# Crossover from GaCl to GaCl₃ when cleaning GaAs deposits with HCl

A gallium atom that leaves the reactor as GaCl carries one chlorine atom, and one that leaves as GaCl₃ carries three. The split between the two chlorides therefore sets the chlorine consumed per gallium atom removed.

## Premises

The chlorides interconvert by

$$\mathrm{GaCl+2\,HCl\rightleftharpoons GaCl_3+H_2}.\tag{1}$$

- Reaction (1) is at equilibrium at the wall temperature $T$.
- The gases are ideal, with chemical potentials $\mu_i=\mu_i^\circ+RT\ln(p_i/p_0)$. Here $R$ is the gas constant and the standard pressure $p_0$ is 1 bar.
- The standard reaction enthalpy $\Delta H$ and entropy $\Delta S$, products minus reactants, are constant.
- Gaseous gallium is either GaCl or GaCl₃. Arsenic leaves as As₄ and binds no chlorine.
- The amount of GaAs etched is a given quantity.

Let $f$ be the fraction of gaseous gallium present as GaCl₃. The number of HCl molecules consumed per gallium atom is then

$$\nu=(1-f)+3f=1+2f.$$

## The two-state model

Give one gallium atom two states, GaCl and GaCl₃, and couple it to a reservoir with fixed pressures $p_{\rm HCl}$ and $p_{\rm H_2}$. Changing to the second state takes two HCl from the reservoir and returns one H₂. Per mole of gallium, the free energy is

$$g=(1-f)\,\mu_{\rm GaCl}+f\,(\mu_{\rm GaCl_3}+\mu_{\rm H_2}-2\mu_{\rm HCl}).$$

At a fixed sum of the two chloride pressures, inserting the chemical potentials gives

$$g=g_0+f\Delta+RT\,[f\ln f+(1-f)\ln(1-f)],$$

where $g_0$ is independent of $f$. The spacing of the two levels is

$$\Delta=\Delta H-T(\Delta S+R\ln a),\qquad a=\frac{p_{\rm HCl}^2}{p_{\rm H_2}\,p_0}.$$

Since $d^2g/df^2=RT/[f(1-f)]$ is positive, the condition $dg/df=0$ locates the minimum:

$$f=\frac{1}{1+e^{\Delta/RT}}.\tag{2}$$

The chlorides have equal pressure where the levels cross, $\Delta=0$, which gives

$$\boxed{T_\times=\frac{\Delta H}{\Delta S+R\ln\left[p_{\rm HCl}^2/(p_{\rm H_2}\,p_0)\right]}}\tag{3}$$

A crossover at positive temperature requires numerator and denominator to have the same sign. Combining (2) and (3),

$$\nu=2-\tanh\left[\frac{\Delta H}{2R}\left(\frac1T-\frac1{T_\times}\right)\right],\qquad \frac{d\nu}{dT}=2f(1-f)\,\frac{\Delta H}{RT^2}.$$

For $\Delta H<0$, hotter walls thus favour GaCl and lower the chlorine use, which passes through $\nu=2$ at $T_\times$.

## Numbers for an MOCVD reactor

Take a total pressure $P$ of 100 mbar and an HCl mole fraction $y$ of 0.1 in H₂. We assume $\Delta H$ = −160 kJ/mol and $\Delta S$ = −150 J/(mol K). These are round model parameters, so the results below are the model's.

The reservoir holds 10 mbar of HCl and 90 mbar of H₂, giving $a$ = 0.00111. The denominator of (3) is −207 J/(mol K), and **the crossover lies at 775 K**.

By (2), $f$ equals 9/10 and 1/10 at $1/T=1/T_\times\pm R\ln 9/|\Delta H|$. These temperatures are 712 K and 850 K, respectively.

## Comparison with the general statement

In an ideal mixture of any composition, equilibrium of (1) means the law of mass action,

$$\ln\frac{f}{1-f}-\ln a=-\frac{\Delta H}{RT}+\frac{\Delta S}{R}.\tag{4}$$

Setting $f=1/2$ returns (3). The two-state formula therefore holds without a reservoir too, provided $a$ contains the **equilibrium** pressures, which differ from the feed pressures once etching consumes HCl.

To find them, let one mole of feed take up $b$ moles of GaAs at constant $P$. The gas then contains $b(1-f)$ moles of GaCl, $bf$ of GaCl₃ and $b/4$ of As₄. The chlorine and hydrogen balances give the remaining amounts and the total $N$:

$$n_{\rm HCl}=y-b\nu,\qquad n_{\rm H_2}=1-y+\frac{b\nu}{2},\qquad N=1+\frac{3b}{4}-bf.$$

Now $a=(P/p_0)\,n_{\rm HCl}^2/(n_{\rm H_2}N)$ depends on $f$. At the crossover, which requires $y>2b$, it equals

$$a_\times=\frac{P}{p_0}\,\frac{(y-2b)^2}{(1-y+b)(1+b/4)}.$$

Inserting $a_\times$ in (3) gives the crossover in closed form, and $b\to0$ recovers the reservoir model. For $b$ = 0.02, the HCl pressure at the crossover is 5.97 mbar, and $T_\times$ drops by 31 K to 743 K.

The direction of the temperature effect also carries over. Differentiating (4) gives

$$\frac{d\nu}{dT}=\frac{2\,\Delta H}{RT^2D},\qquad D=\frac{1}{f(1-f)}+\frac{4b}{n_{\rm HCl}}+\frac{b}{n_{\rm H_2}}-\frac{b}{N}.$$

Because $n_{\rm H_2}<N$, the factor $D$ is positive, so $d\nu/dT$ has the sign of $\Delta H$ at any loading.

The table compares the reservoir result (2) with the numerical root of (4) for $b$ = 0.02.

| $T$ (K) | $f$, reservoir | $\nu$, reservoir | $\nu$, finite feed |
|---|---|---|---|
| 650 | 0.992 | 2.98 | 2.90 |
| 700 | 0.934 | 2.87 | 2.54 |
| 750 | 0.693 | 2.39 | 1.91 |
| 800 | 0.312 | 1.62 | 1.38 |
| 900 | 0.030 | 1.06 | 1.04 |

At each listed temperature the finite feed consumes less chlorine per gallium atom than the reservoir. Heating the wall from 650 K to 900 K cuts that consumption by 64 % with the reservoir and by 64 % with the finite feed.

The reservoir and the finite feed with $b$ = 0.02 are compared in the plot of $\nu$ against wall temperature, both at $P$ = 100 mbar and $y$ = 0.1. Both curves fall from nearly 3 (GaCl₃) to nearly 1 (GaCl), but the finite feed lies lower and passes through $\nu=2$ at 743 K instead of 775 K. The gap is widest in the crossover region and closes on either side, where one chloride dominates.

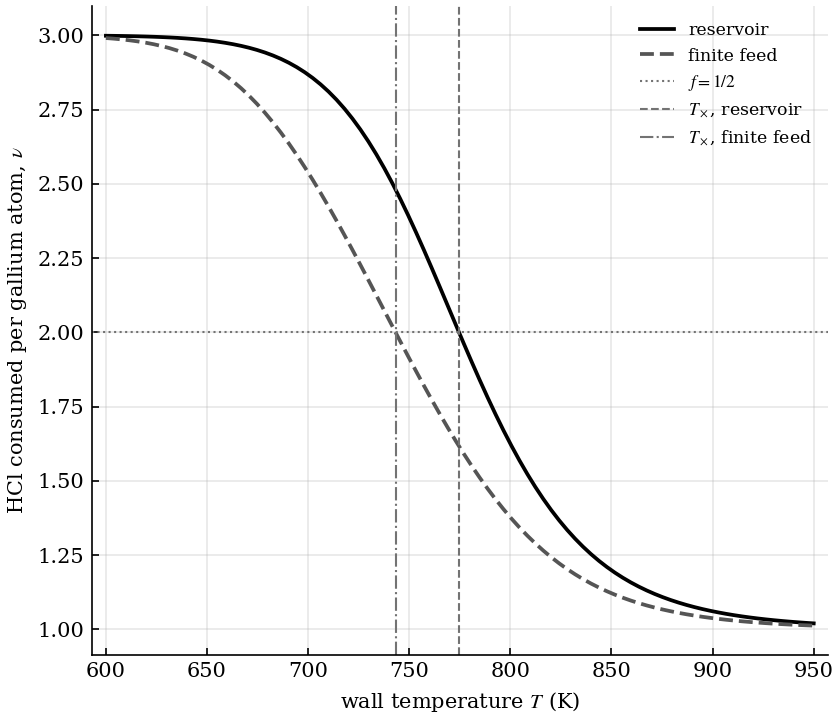

